Weak-coupling multiplets of pⁿ ⊗ h: the Jahn-Teller interaction as an inverted Hund exchange

Electrons in a threefold orbital shell interact through their Coulomb repulsion and through the vibrations to which they couple. For weakly coupled, fast fivefold vibrations, the term splittings from both interactions come from one and the same operator, with opposite signs. We derive that operator, its eigenvalues, and the resulting term and pair energies. At each "Predict", write down an answer before reading on.

1. Premises

(P1) A molecule of icosahedral symmetry holds n electrons in three real, degenerate t₁u orbitals φ₁, φ₂, φ₃. They transform like x, y, z, hence the name pⁿ. Their orbital energy is taken as zero. The model has no other orbitals, no spin-orbit coupling and no electron transfer between molecules.

(P2) The vibrations are harmonic Hg modes, labelled ν. Each has a frequency ω_ν and five dimensionless coordinates q_νm = (b_νm + b†_νm)/√2, with m = 1, …, 5 and boson operators b. The elastic energy is ½ħω_ν q_νm² per coordinate. Measured from the zero-point energy,

H_vib = Σ_νm ħω_ν b†_νm b_νm.

(P3) The electron-vibration coupling V is linear in the coordinates, real and independent of spin. Its dimensionless strength for mode ν is k_ν.

(P4) The Coulomb interaction H_C has the symmetry of the undistorted molecule and does not depend on the coordinates. Its exchange integral is J ≥ 0.

(P5) The coupling is weak and the vibrations are fast: k_ν ≪ 1 and J ≪ ħω_ν. This premise is used in Sections 6 to 8.

The Hamiltonian is H = H_vib + V + H_C. Let c†_aσ create an electron of spin σ in orbital a, and define

G_ab = Σ_σ c†_aσ c_bσ,  N = Σ_a G_aa.

The number operator N has the eigenvalue n. Angular momenta are in units of ħ.

2. The form of the coupling

Predict. A distortion adds a real symmetric 3 × 3 matrix to the orbital energies. How many coupling constants does one Hg mode need?

One. The real symmetric matrices form a six-dimensional space. Under the icosahedral group it splits into the unit matrix, of symmetry Ag, and the five traceless matrices, of symmetry Hg. Since Hg occurs once, Schur's lemma fixes the coupling up to a factor.

Choose the traceless basis

λ₁ = diag(1, −1, 0),  λ₂ = diag(1, 1, −2)/√3,

together with λ₃, λ₄, λ₅, which have ones at the index pairs (1,2), (1,3), (2,3) and their transposes, and zeros elsewhere. Then tr(λ_m λ_m′) = 2δ_mm′. With coordinates chosen to transform like these matrices,

V = Σ_νm g_ν q_νm Q_m,  Q_m = Σ_ab (λ_m)_ab G_ab,  g_ν = (√3/2) k_ν ħω_ν.  (1)

The factor √3/2 is our convention for k_ν.

The six matrices λ_m/√2 and 1/√3 (the unit matrix divided by √3) are an orthonormal basis of the symmetric matrices. The sum of their outer products is therefore the projector onto symmetric matrices, ½(δ_ac δ_bd + δ_ad δ_bc). Moving the unit matrix to the other side and doubling gives

Σ_m (λ_m)_ab (λ_m)_cd = δ_ac δ_bd + δ_ad δ_bc − (2/3) δ_ab δ_cd.  (2)

Set c = b and sum over b. The right side becomes (1 + 3 − 2/3)δ_ad, so

Σ_m λ_m² = 10/3 times the unit matrix.  (3)

3. The static problem defines the energy unit

Leave H_C aside, drop the nuclear kinetic energy and treat the coordinates as numbers. In a given electronic state the energy is

Σ_νm (½ħω_ν q_νm² + g_ν q_νm ⟨Q_m⟩).

It is smallest at q_νm = −g_ν⟨Q_m⟩/(ħω_ν). Define

E_JT = Σ_ν ½k_ν² ħω_ν,  so that  Σ_ν g_ν²/(2ħω_ν) = (3/4)E_JT.  (4)

The minimum over the coordinates is then

E_stat = −(3/4) E_JT Σ_m ⟨Q_m⟩².  (5)

Let n₁, n₂, n₃ be the eigenvalues of the real symmetric matrix Re⟨G_ab⟩. They are occupations of real orbitals, so each lies between 0 and 2, and their sum is n. Equation (2) gives Σ_m ⟨Q_m⟩² = 2Σ_a n_a² − (2/3)n², and hence

E_stat = −(3/2) E_JT Σ_a (n_a − n/3)².

Predict. Which occupations give the lowest energy for n = 2 and for n = 3?

The sum of squares is convex, so it is largest at a corner of the allowed region, where the orbitals are filled one after another. A single determinant realises each corner. The occupations (1,0,0), (2,0,0), (2,1,0), (2,2,0), (2,2,1) give sums of 2/3, 8/3, 2, 8/3, 2/3. For n = 0, 1, …, 6 the static minima are therefore

E_stat/E_JT = 0, −1, −4, −3, −4, −1, 0.  (6)

Thus E_JT is the static Jahn-Teller energy of one electron.

4. The Coulomb interaction

Let (ab|cd) be the Coulomb integral between the densities φ_aφ_b and φ_cφ_d. In terms of the G operators,

H_C = ½ Σ_abcd (ab|cd) (G_ab G_cd − δ_bc G_ad),

where the second term removes the interaction of an electron with itself.

Predict. How many independent Coulomb parameters are there?

Two. The products φ_aφ_b are symmetric in a and b, so they split into Ag and Hg as in Section 2. An invariant interaction has one constant for each part:

(ab|cd) = U₀ δ_ab δ_cd + J Σ_m (λ_m)_ab (λ_m)_cd.

By (2), (12|12) = J, which identifies J as the exchange integral. The constant U₀ is the repulsion between the totally symmetric parts of the densities.

Insert this form into H_C. The U₀ part gives ½U₀(N² − N). The J part gives ½JΣ_m Q_m², and by (3) its self-interaction term is −½J(10/3)N. Therefore

H_C = ε(N) + (J/2) K,  (7)

K = Σ_m Q_m²,  ε(N) = ½U₀N(N − 1) − (5/3)JN.

At fixed n, ε is a constant, and the term splittings come from K.

5. The eigenvalues of K

Predict. K is unchanged by rotations of the orbitals and of the spins. Through which operators might it be expressed?

The candidates are N, the squared total spin Ŝ² and the squared orbital angular momentum L̂². To find the coefficients, apply (2):

K = A + C − (2/3)N²,  A = Σ_ab G_ab G_ab,  C = Σ_ab G_ab G_ba.

First take the orbital part. The components of L̂ are −i(G₁₂ − G₂₁) and its cyclic permutations. Squaring and adding gives the sum of G_ab G_ba − G_ab G_ab over a ≠ b. The terms with a = b cancel in this difference and may be included, so

L̂² = C − A.

Next take the spin part. Define F_στ = Σ_a c†_aσ c_aτ. Its diagonal elements are N/2 ± Ŝ_z, and its off-diagonal elements are the spin raising and lowering operators. Hence

Σ_στ F_στ F_τσ = N²/2 + 2Ŝ².

Now bring both C and this sum into normal order with the fermion anticommutation rules. With X = Σ c†_aσ c†_bτ c_aτ c_bσ, summed over all four indices,

C = 3N + X,  Σ_στ F_στ F_τσ = 2N − X.

The factors 3 and 2 count the orbitals and the spin directions. Adding the two equations eliminates X:

C = 5N − N²/2 − 2Ŝ².

Finally, K = 2C − L̂² − (2/3)N² becomes

K = (5/3) N(6 − N) − 4Ŝ² − L̂².  (8)

A term with quantum numbers S and L is thus an eigenspace of K, with Ŝ² = S(S + 1) and L̂² = L(L + 1).

It remains to list the terms. One electron gives ²P. For two electrons, the spin triplet goes with the antisymmetric orbital function, L = 1, and the singlet with the symmetric ones, L = 0 and 2. This gives ³P, ¹D and ¹S.

For three electrons, consider spin projection ½. The two up-spin electrons have L = 1, and coupling the down-spin electron to them gives L = 0, 1, 2. The state with three up spins is a single determinant with L = 0, so L = 0 belongs to the quartet. The terms are ⁴S, ²D and ²P.

A shell with 6 − n electrons is a shell with n holes and has the same terms. Equation (8) is unchanged by n → 6 − n, so the eigenvalues are the same too.

6. Second order in the coupling

Restore the nuclear kinetic energy. Under (P5), take H_vib as the unperturbed Hamiltonian and apply degenerate perturbation theory to the states with no vibrational quantum. We keep first order in J and second order in k_ν.

Predict. What is the first-order shift due to V, and which intermediate states enter at second order?

The first-order shift is zero, because V changes the number of quanta by one. Acting on an electronic state ψ in the vibrational vacuum, V creates one quantum (ν, m) and turns the electronic state into (g_ν/√2)Q_m ψ. This intermediate state lies ħω_ν higher. To return to the vacuum, the second V must remove the same quantum, which supplies a second factor (g_ν/√2)Q_m. Summing over ν and m, and using (4),

H⁽²⁾ = −Σ_νm g_ν² Q_m²/(2ħω_ν) = −(3/4) E_JT K.  (9)

An odd number of factors V cannot return to the vacuum, so the omitted terms begin at the orders k⁴ħω and k²J.

Compare (9) with (5). The static energy contains the squared means ⟨Q_m⟩², whereas the second-order energy contains the mean squares ⟨Q_m²⟩. The difference is the variance of Q_m, which is non-negative and adds to the binding.

Predict. Use (8) and (9) to find the shifts of the three terms with n = 3. Does any of them stay unshifted?

n       term    S      L     K       shift/E_JT
0, 6    ¹S      0      0     0       0
1, 5    ²P      1/2    1     10/3    −5/2
2, 4    ³P      1      1     10/3    −5/2
2, 4    ¹D      0      2     22/3    −11/2
2, 4    ¹S      0      0     40/3    −10
3       ⁴S      3/2    0     0       0
3       ²D      1/2    2     6       −9/2
3       ²P      1/2    1     10      −15/2

The quartet is unshifted. Since K is a sum of squares of Hermitian operators, K = 0 implies that every Q_m annihilates the ⁴S states. They are therefore decoupled from the vibrations at any coupling strength.

7. The inverted exchange

Predict. Add (7) and (9). Which Coulomb parameter changes, and by how much?

Both contain K, with coefficients J/2 and −(3/4)E_JT. Their sum is

H_eff = ε(N) + (J_eff/2) K,  J_eff = J − (3/2) E_JT.  (10)

Written out with (8), and with the constant rearranged,

H_eff = ½U₀N(N − 1) − (5/3)J_eff N − (5/2)E_JT N + J_eff [(5/6)N(6 − N) − 2Ŝ² − ½L̂²].

This is the Coulomb Hamiltonian with J replaced by J_eff, plus a shift of −(5/2)E_JT per electron. The repulsion U₀ is unchanged.

For J_eff > 0 the term of smallest K is lowest. By the table this is the term of highest spin, as in Hund's first rule. For J_eff < 0 the whole sequence is reversed. Relative to the high-spin term,

n = 2, 4:  E(³P) = 0,  E(¹D) = 2J_eff,  E(¹S) = 5J_eff;
n = 3:  E(⁴S) = 0,  E(²D) = 3J_eff,  E(²P) = 5J_eff.  (11)

At this order, all terms of a given n cross at the single point J = (3/2)E_JT.

8. Pair energies

Let E(n) be the lowest energy with n electrons. The pair energy

Δ_n = E(n + 1) + E(n − 1) − 2E(n)

is the cost of moving one electron between two separate molecules that each hold n.

Predict. For J_eff < 0, do the vibrations favour this transfer at odd n or at even n?

For J_eff < 0 the lowest term has the largest K. For n = 0, …, 6 these values are

0, 10/3, 40/3, 10, 40/3, 10/3, 0.

Their second differences are 20/3 at n = 1, 3, 5 and −40/3 at n = 2, 4. The second difference of ε(n) is U₀. Equation (10) then gives

Δ_n = U₀ + (10/3)J_eff for odd n,  Δ_n = U₀ − (20/3)J_eff for even n.  (12)

The vibrations favour the transfer at odd n, where it produces two singlets. It lowers the total energy if U₀ < (10/3)|J_eff|. For J = 0,

Δ_n − U₀ = −5E_JT for odd n,  Δ_n − U₀ = +10E_JT for even n.  (13)

The second differences of the static energies (6) are −2E_JT and +4E_JT. The weak-coupling values are 5/2 times these. The same factor holds for each energy separately: the lowest shifts in the table, −5/2, −10 and −15/2, are 5/2 times the static −1, −4 and −3.

9. Bounds that do not need weak coupling

Predict. Complete the square in H_vib + V. Can the true ground-state energy lie below the lowest eigenvalue of H_eff?

It cannot. Define d_νm = b_νm + g_ν Q_m/(√2 ħω_ν). Since Q_m is Hermitian and commutes with the boson operators, multiplying out gives

H = Σ_νm ħω_ν d†_νm d_νm + H_eff.

The first sum has no negative expectation value, so the lowest eigenvalue of H_eff is a lower bound.

For an upper bound, take a state ψ of the term with the largest eigenvalue K_max, in the vibrational vacuum. Use the trial state ψ + χ, where χ is the first-order correction

χ = −Σ_νm [g_ν/(√2 ħω_ν)] Q_m b†_νm ψ.

Define

w = ⟨χ|χ⟩ = (3/8) K_max Σ_ν k_ν²,  B = (3/4) K_max E_JT.

The trial state has squared norm 1 + w. In it, H_vib contributes B, and the two cross terms of V contribute −2B. The operator (J/2)K contributes at most (J/2)K_max(1 + w), because J ≥ 0. Divide by the squared norm and apply the variational principle. For J_eff ≤ 0 the two bounds on the true ground-state energy are

(J/2)K_max − B ≤ E(n) − ε(n) ≤ (J/2)K_max − B/(1 + w).  (14)

The second-order result is the left side, and its error is at most the fraction w/(1 + w) of the shift B.

For n = 3, the lowest quartet level lies at ε(3) at any coupling. If J_eff ≥ 0, this equals the lower bound, so the quartet is a ground state. If the right side of (14) is negative, the ground state lies below every quartet state and is a doublet.

10. Illustration: the Hg(7) and Hg(8) modes of C₆₀³⁻

Model a C₆₀³⁻ ion in Cs₃C₆₀ as one isolated shell with n = 3, coupled to two modes that stand for the high-frequency vibrations Hg(7) and Hg(8). All five parameters are assumed, and the results belong to this two-mode model:

ħω₇ = 180 meV,  k₇ = 0.3;
ħω₈ = 200 meV,  k₈ = 0.2;
J = 10 meV.

Predict. Evaluate (4) and (10). Which term is lowest?

The modes contribute 8.10 meV and 4.00 meV, so E_JT = 12.10 meV. The terms cross at J = (3/2)E_JT = 18.15 meV. The assumed J is smaller than this, and

J_eff = -8.15 meV.

Relative to ⁴S, equations (7), (9) and (11) give the following energies in meV.

term    Coulomb    vibrational    total
⁴S      0          0              0
²D      30.00      -54.45         -24.45
²P      50.00      -90.75         -40.75

The Coulomb order ⁴S, ²D, ²P is reversed, and ²P is lowest. By (12), the pair energy is Δ₃ − U₀ = -27.2 meV at this order.

Equation (11) makes both splittings for n = 3 proportional to J_eff = J − (3/2)E_JT, and the figure shows these second-order energies, relative to ⁴S, as J varies at fixed E_JT = 12.10 meV. All three terms cross at J = 18.15 meV. To the right of this point the quartet is lowest, as in Hund's first rule; to the left, where the assumed J = 10 meV lies, the whole sequence is reversed.

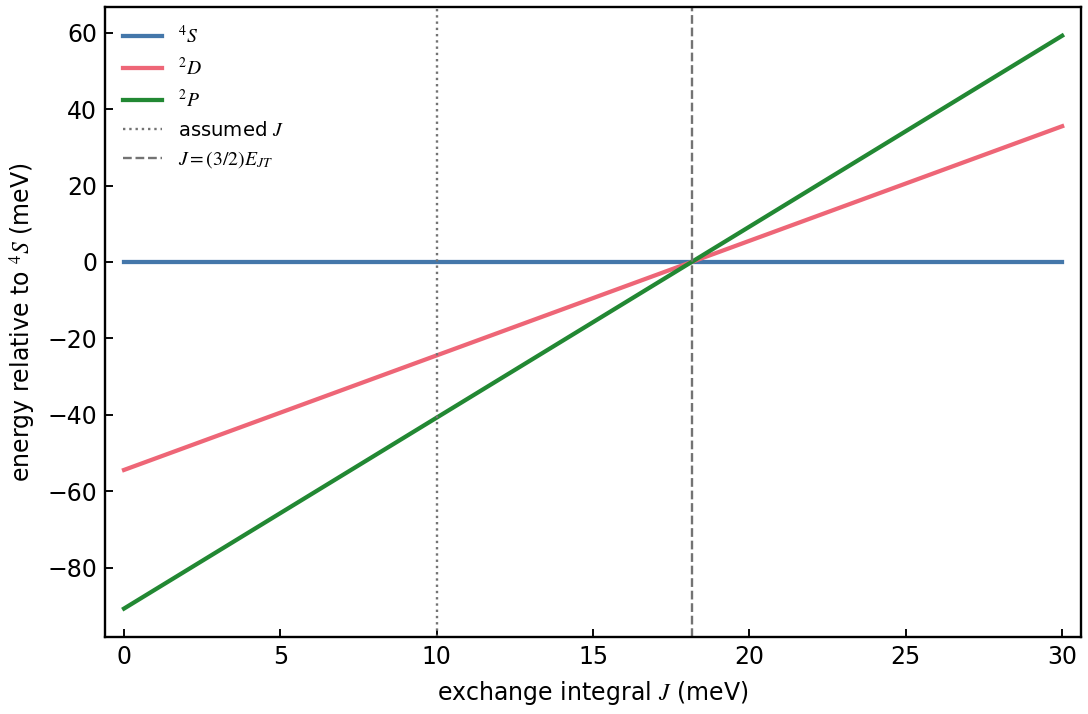

Predict. Here w = 0.49. Could the higher orders restore the quartet as the ground state?

Equation (14), with K_max = 10 and B = 90.75 meV, places the true ground-state energy of the model between -40.75 meV and -11.01 meV relative to ⁴S. The upper bound is negative, so the ground state of the model is a spin doublet to all orders in the coupling.